\section*{Premises and statement}

\paragraph{What is held fixed.}
A complex with energy $E$ and total angular momentum quantum number $J$ separates into an atom and a diatom of reduced mass $\mu$. Energy is measured from the separated fragments in the level $v=j=0$. The diatom is a harmonic oscillator and rigid rotor, so the level $(v,j)$ leaves for translation
\begin{equation}
E_T=E-E_V-E_R,\qquad E_V=v\hbar\omega,\qquad E_R=Bj(j+1).
\end{equation}
Levels with $E_T\le0$ have weight zero. We write $p=\sqrt{2\mu E_T}$, $u=p/\mu$ and $h=2\pi\hbar$. The fragments carry no spin or electronic angular momentum, every $j$ is allowed, and both parities are counted. At separation $R$ they attract through the isotropic potential $-C_6/R^6$, with $C_6>0$.

\paragraph{The two weights.}
Phase-space theory gives $(v,j)$ a probability proportional to the number of orbital quantum numbers $l$ that satisfy
\begin{equation}\label{eq:conditions}
|J-j|\le l\le J+j,\qquad
\hbar^2l(l+1)\le\hbar^2\Lambda^2\equiv3\cdot2^{1/3}\mu\,C_6^{1/3}E_T^{2/3}.
\end{equation}
The prior distribution gives it the weight
\begin{equation}\label{eq:prior}
W(v,j)=(2j+1)\sqrt{E_T}.
\end{equation}
Each weight becomes a probability on division by its sum over $v$ and $j$.

\section*{First route: counting outgoing quantum channels}

\paragraph{Why no factor $2l+1$ appears.}
Coupling $j$ and $l$ produces each total angular momentum from $|j-l|$ to $j+l$ once. This triangle rule is symmetric in the three quantum numbers, so it can be read as the first condition in \eqref{eq:conditions}. The projections of $j$ and $l$ are used up in forming a state of given $J$ and projection $M$. Each allowed triple $(v,j,l)$ is therefore one radial channel.

\paragraph{Why fast and slow channels count alike.}
Take a radial stretch of length $D$ far outside the potential. Outgoing momentum states are spaced by $h/D$, so an interval $dE$ holds $D\,dE/(hu)$ of them. Each leaves the stretch at the rate $u/D$. At unit occupation the channel carries the flux
\begin{equation}
\frac{D\,dE}{hu}\,\frac{u}{D}=\frac{dE}{h},
\end{equation}
from which the speed has cancelled. The statistical premise is that the outgoing states of every open channel have the same occupation as the states of the complex. Let $\rho_J(E)$ be the density of the latter at fixed $J$ and $M$, and $N_J(v,j)$ the number of open channels of the level $(v,j)$. Flux divided by population gives the rate constant
\begin{equation}\label{eq:rate}
k_J(v,j)=\frac{N_J(v,j)}{h\rho_J(E)}.
\end{equation}
The denominator is common to all levels and drops out of the product distribution.

\paragraph{Where $2^{1/3}$ comes from.}
With $L^2=\hbar^2l(l+1)$, the radial motion takes place in the potential
\begin{equation}
U_l(R)=\frac{L^2}{2\mu R^2}-\frac{C_6}{R^6}.
\end{equation}
For $l>0$ its derivative vanishes where $L^2/(\mu R^3)=6C_6/R^7$. There the attraction is one third of the centrifugal term in magnitude, and the position and height of the barrier are
\begin{equation}\label{eq:barrier}
R_l=\left(\frac{6\mu C_6}{L^2}\right)^{1/4},\qquad
U_l(R_l)=\frac{L^2}{3\mu R_l^2}=\frac{L^3}{\sqrt{54\mu^3C_6}}.
\end{equation}
For $l=0$ there is no barrier. We call a channel open if $E_T$ reaches the barrier top and closed otherwise. The open channels obey $L^6\le54\mu^3C_6E_T^2$. Since $54^{1/3}=3\cdot2^{1/3}$, this is the second condition in \eqref{eq:conditions}.

\paragraph{The count in closed form.}
The largest $l$ that passes the barrier is $l_m=\lfloor\sqrt{\Lambda^2+1/4}-1/2\rfloor$. Counting the integers between the lower limit and the smaller of the two upper limits gives
\begin{equation}\label{eq:count}
N_J(v,j)=\max\bigl\{0,\ \min(J+j,\,l_m)-|J-j|+1\bigr\}.
\end{equation}
As long as $J+j\le l_m$, this is $2j+1$ for $j<J$ and $2J+1$ for $j\ge J$: a rise followed by a plateau. At fixed $v$, raising $j$ lowers $E_T$ and cannot raise $l_m$, so once $J+j$ exceeds $l_m$ it stays above it. For $j\ge J$ the weight then falls by at least one per step in $j$ until it vanishes. The plateau exists if $l_m\ge2J$ at $j=J$. For large $J$ the barrier also closes the low rotational levels, those with $J-j>l_m$.

\paragraph{The prior from the same channels.}
Now count populations in place of fluxes, drop the potential, and admit every $J$ and $M$. Enclose the relative motion in a sphere of radius $a\gg\hbar/p$. Semiclassical quantisation adds one radial state each time the integral of the radial momentum across the sphere grows by $\pi\hbar$. Differentiating that integral with respect to energy gives the density in one channel,
\begin{equation}
\rho_l=\frac{1}{\pi\hbar}\int_{L/p}^{a}\frac{\mu\,dR}{\sqrt{p^2-L^2/R^2}}
=\frac{\mu\sqrt{p^2a^2-L^2}}{\pi\hbar p^2}.
\end{equation}
With $J$ and $M$ free, each pair $(j,l)$ has $(2j+1)(2l+1)$ projections. Using $(2l+1)\,dl=2L\,dL/\hbar^2$,
\begin{equation}
(2j+1)\int_0^{pa}\rho_l\,\frac{2L\,dL}{\hbar^2}=(2j+1)\,\frac{2\mu p\,a^3}{3\pi\hbar^3}.
\end{equation}
Because $p\propto\sqrt{E_T}$, this is the weight \eqref{eq:prior}.

\section*{Second route: classical capture and detailed balance}

\paragraph{The prior comes first here.}
Free relative motion has $d^3p/h^3$ states per unit volume. A shell in momentum space has volume $4\pi p^2\,dp$, and $dp=\mu\,dE_T/p$. The density per unit volume and energy is thus
\begin{equation}\label{eq:rhoT}
\rho_T=\frac{4\pi\mu p}{h^3}.
\end{equation}
Multiplication by the rotor degeneracy $2j+1$ gives \eqref{eq:prior}. The prior is the population of separated fragments in microcanonical equilibrium.

\paragraph{Why the reverse reaction can be used.}
Time reversal turns each trajectory that leaves the complex into one that enters it, with the same energies and the same magnitudes of all angular momenta. It also leaves the microcanonical ensemble unchanged. In that ensemble the flux from the complex into $(v,j)$ at given $J$ therefore equals the capture flux from $(v,j)$ at that $J$. The capture flux can be computed from the fragment side.

\paragraph{Capture as the absence of a turning point.}
A trajectory with impact parameter $b$ turns back where $1-b^2/R^2+C_6/(E_TR^6)=0$. With $x=R^2$ and $r=C_6/E_T$ this becomes a cubic equation, with discriminant $\Delta$:
\begin{equation}
x^3-b^2x^2+r=0,\qquad \Delta=r\,(4b^6-27r).
\end{equation}
By Descartes' rule of signs the cubic has one negative root. The other two are positive for $\Delta>0$ and complex for $\Delta<0$. In the second case nothing turns the trajectory back, and we count it as captured. The limiting impact parameter and the capture cross section are
\begin{equation}\label{eq:sigma}
b_c^2=3\left(\frac{C_6}{4E_T}\right)^{1/3},\qquad \sigma=\pi b_c^2.
\end{equation}
The limiting orbital angular momentum follows from $p^2b_c^2=6\cdot4^{-1/3}\mu C_6^{1/3}E_T^{2/3}$. This equals $\hbar^2\Lambda^2$ of \eqref{eq:conditions}.

\paragraph{The flux through a ring.}
Put $\lambda=pb/\hbar$. Assign the rotor and the total angular momentum the classical lengths $\hbar\hat j$ and $\hbar\hat J$, with $\hat j=j+1/2$ and $\hat J=J+1/2$, so that the degeneracies are $2\hat j$ and $2\hat J$. By \eqref{eq:rhoT}, the incoming flux per unit energy through the ring between $b$ and $b+db$ is
\begin{equation}\label{eq:ring}
2\hat j\,\rho_T\,u\,2\pi b\,db=\frac{2\hat j\cdot2\lambda\,d\lambda}{h}.
\end{equation}

\paragraph{How the degeneracies cancel.}
The rotor angular momentum is isotropically oriented, so the cosine of its angle $\gamma$ with the orbital angular momentum is uniform on $[-1,1]$. Vector addition gives $\hat J^2=\hat j^2+\lambda^2+2\hat j\lambda\cos\gamma$. The probability density of $\hat J$ is then
\begin{equation}\label{eq:g}
g(\hat J)=\frac12\,\frac{d\cos\gamma}{d\hat J}=\frac{\hat J}{2\hat j\lambda}
\end{equation}
where the three lengths form a triangle, and zero elsewhere. The product of \eqref{eq:ring} and \eqref{eq:g} is $2\hat J\,d\lambda/h$: both $\hat j$ and $\lambda$ have cancelled. Division by $2\hat J$ gives the flux per projection $M$, which is $d\lambda/h$. Integrating over $|\hat J-\hat j|<\lambda<\min(\hat J+\hat j,\Lambda)$ gives the flux $N_J^{\rm cl}/h$, with
\begin{equation}\label{eq:classical}
N_J^{\rm cl}(v,j)=\max\bigl\{0,\ \min(J+j+1,\,\Lambda)-|J-j|\bigr\}.
\end{equation}

\paragraph{How closely the routes agree.}
Where the cutoff is inactive, \eqref{eq:classical} equals $2\min(j,J)+1$, the same rise and plateau as before. In general, \eqref{eq:count} is \eqref{eq:classical} with $\Lambda$ replaced by $l_m+1$. The definition of $l_m$ implies $l_m\le\Lambda<l_m+2$, and therefore
\begin{equation}\label{eq:bound}
|N_J-N_J^{\rm cl}|\le1.
\end{equation}

\section*{Consequences of either route}

\paragraph{Summing over $J$ does not restore the prior.}
Give all states of the complex the same occupation, whatever their $J$. Each open pair $(j,l)$ then contributes $(2j+1)(2l+1)$ channels, and the flux is proportional to
\begin{equation}\label{eq:sum}
S(v,j)=\sum_J(2J+1)N_J=(2j+1)(l_m+1)^2.
\end{equation}
Integrating \eqref{eq:ring} up to $\Lambda$ gives the classical counterpart,
\begin{equation}\label{eq:sumcl}
S^{\rm cl}=(2j+1)\Lambda^2=h\,(2j+1)\rho_T\,u\sigma\ \propto\ (2j+1)E_T^{2/3}.
\end{equation}
This is the prior multiplied by the capture rate coefficient $u\sigma\propto E_T^{1/6}$. For an attraction $-C_s/R^s$ with $s>2$, the turning-point equation contains the single length $(C_s/E_T)^{1/s}$. Hence $u\sigma\propto E_T^{1/2-2/s}$, and $S^{\rm cl}$ has the shape of the prior for $s=4$.

\paragraph{Where the sevenths come from.}
Take the continuum limit $B/E\to0$, $\hbar\omega/E\to0$, and let $x_i=E_i/E$ for $i=T,R,V$, so that $x_T+x_R+x_V=1$. Sums become integrals with $dv\propto dx_V$, $(2j+1)\,dj\propto dx_R$ and $dj\propto x_R^{-1/2}dx_R$. For a weight that is a product of powers, the substitution $x_R=(1-x_T)y$ splits the normalisation into two beta integrals:
\begin{equation}
\int_0^1\!dx_T\int_0^{1-x_T}\!dx_R\;x_T^{\alpha_T-1}x_R^{\alpha_R-1}x_V^{\alpha_V-1}
=\frac{\Gamma(\alpha_T)\Gamma(\alpha_R)\Gamma(\alpha_V)}{\Gamma(\alpha_T+\alpha_R+\alpha_V)}.
\end{equation}
Inserting a factor $x_i$ raises $\alpha_i$ by one, and $\Gamma(\alpha+1)=\alpha\Gamma(\alpha)$ gives
\begin{equation}
\langle x_i\rangle=\frac{\alpha_i}{\alpha_T+\alpha_R+\alpha_V}.
\end{equation}
In the last two rows below, the cutoff is removed by taking $C_6\to\infty$ first.
\begin{center}
\begin{tabular}{llcc}
Case & Weight & $\alpha_T,\alpha_R,\alpha_V$ & $\langle x_T\rangle,\langle x_R\rangle,\langle x_V\rangle$\\ \hline
Prior & $(2j+1)E_T^{1/2}$ & $3/2,\ 1,\ 1$ & $3/7,\ 2/7,\ 2/7$\\
Summed over $J$, classical & $(2j+1)E_T^{2/3}$ & $5/3,\ 1,\ 1$ & $5/11,\ 3/11,\ 3/11$\\
$J=0$ & $1$ & $1,\ 1/2,\ 1$ & $2/5,\ 1/5,\ 2/5$\\
$J$ above every open $j$ & $2j+1$ & $1,\ 1,\ 1$ & $1/3,\ 1/3,\ 1/3$
\end{tabular}
\end{center}

\paragraph{A model of $\mathrm{HO_2\to H+O_2}$.}
Take fragment masses of 1 amu and 32 amu and the energy $E$ = 500 meV. The assumed parameters are $\hbar\omega$ = 200 meV, $B$ = 0.18 meV and $C_6$ = 10 eV\,\AA$^6$. All the numbers that follow belong to this spinless model with every $j$ allowed. At $E_T=E$ the cutoff is $\Lambda$ = 34.5. The table lists levels with $v=0$ at $J$ = 10, with probabilities normalised over all $v$ and $j$.
\begin{center}
\begin{tabular}{cccccc}
$j$ & $l_m$ & $N_J$ & $N_J^{\rm cl}$ & Phase-space theory (\%) & Prior (\%)\\ \hline
5 & 33 & 11 & 11.0 & 0.95 & 0.38\\
15 & 32 & 21 & 21.0 & 1.82 & 1.03\\
25 & 31 & 17 & 16.6 & 1.47 & 1.55\\
35 & 27 & 3 & 3.2 & 0.26 & 1.82\\
45 & 21 & 0 & 0 & 0 & 1.59
\end{tabular}
\end{center}
The first row lies on the rise, the second on the plateau and the next two on the fall. The last level is allowed by energy, but every $l$ that could couple with it to the given $J$ lies above $l_m$.

Where in $j$ does phase-space theory depart from the prior? The figure shows $N_J$ and $N_J^{\rm cl}$ for $v=0$ at $J$ = 10 and $E$ = 500 meV, together with the prior $W$, rescaled to have the same sum over all $v$ and $j$ as $N_J$. The two routes agree within one channel along the rise, the plateau at $2J+1$ and the fall, while the prior gives less weight to low $j$ and extends to high levels that the barrier has closed.

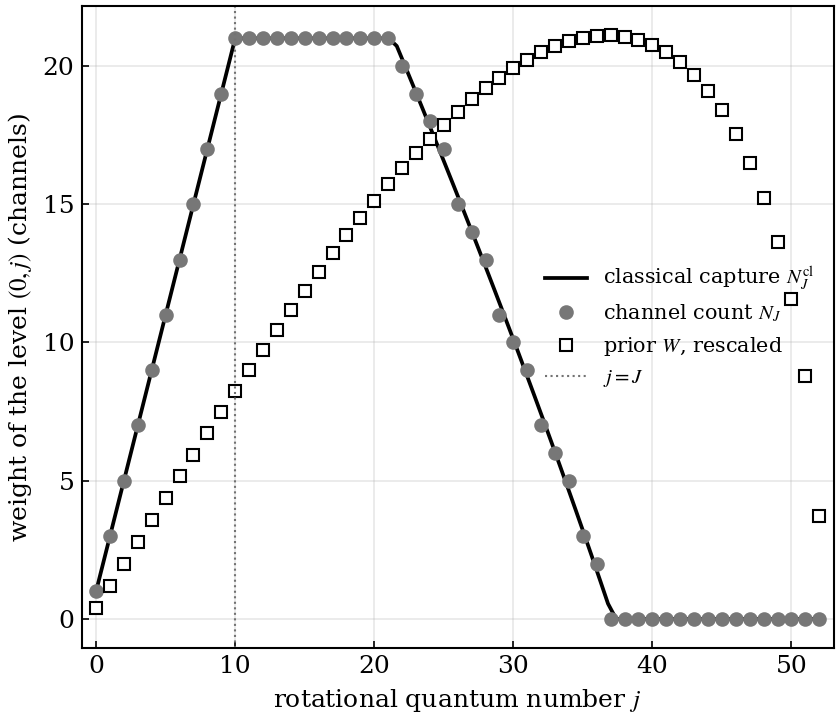

Summing over the discrete levels gives the mean energy fractions.
\begin{center}
\begin{tabular}{lccc}
Weight & $\langle x_T\rangle$ & $\langle x_R\rangle$ & $\langle x_V\rangle$\\ \hline
$N_J$ at $J=0$ & 0.600 & 0.079 & 0.321\\
$N_J$ at $J$ = 10 & 0.595 & 0.108 & 0.297\\
$S$ & 0.530 & 0.319 & 0.151\\
$W$ & 0.500 & 0.334 & 0.166
\end{tabular}
\end{center}
At both fixed values of $J$ the rotational fraction is less than half that of the prior. The prior row differs from $3/7,\ 2/7,\ 2/7$ because the continuum limit has not been taken: three vibrational levels are open.

\section*{What each route assumes}

\paragraph{Both routes.}
Energy and total angular momentum are conserved. The potential is isotropic and independent of the vibration, so $v$, $j$ and the orbital angular momentum stay fixed from the barrier outward. By \eqref{eq:barrier}, the barrier whose height is $E_T$ lies at $R_c=(2C_6/E_T)^{1/6}$. Lower barriers lie farther out, and closed channels already have $U_l(R_c)>E_T$. The form $-C_6/R^6$ is therefore required for $R\ge R_c$, which in the model is 1.85 \AA\ at $E_T=E$.

\paragraph{The channel count.}
Angular momenta are quantised and coupled by the triangle rule. Transmission is one above the barrier top and zero below it, which excludes tunnelling and reflection. The statistical premise is the equal occupation of all open outgoing channels at the given $E$ and $J$. The result is the integer weight \eqref{eq:count}.

\paragraph{The capture argument.}
The relative motion and the addition of angular momenta are classical, with the lengths $j+1/2$ and $J+1/2$ assigned to the quantum numbers. Every trajectory without a turning point enters the complex, and the dynamics is invariant under time reversal. The statistical premise is that the decaying complex is distributed as in microcanonical equilibrium at its $E$ and $J$, however it was prepared. The result is the continuous weight \eqref{eq:classical}, which lies within one channel of the integer count by \eqref{eq:bound}.

\paragraph{The prior, on either route.}
All free fragment states of energy $E$ in a large volume are equally populated, with no condition on $J$ and no potential. By \eqref{eq:sumcl}, passing from the prior to phase-space theory takes two steps: weighting each population by $u\sigma$ to make it a flux, and selecting from that flux the part with the given $J$.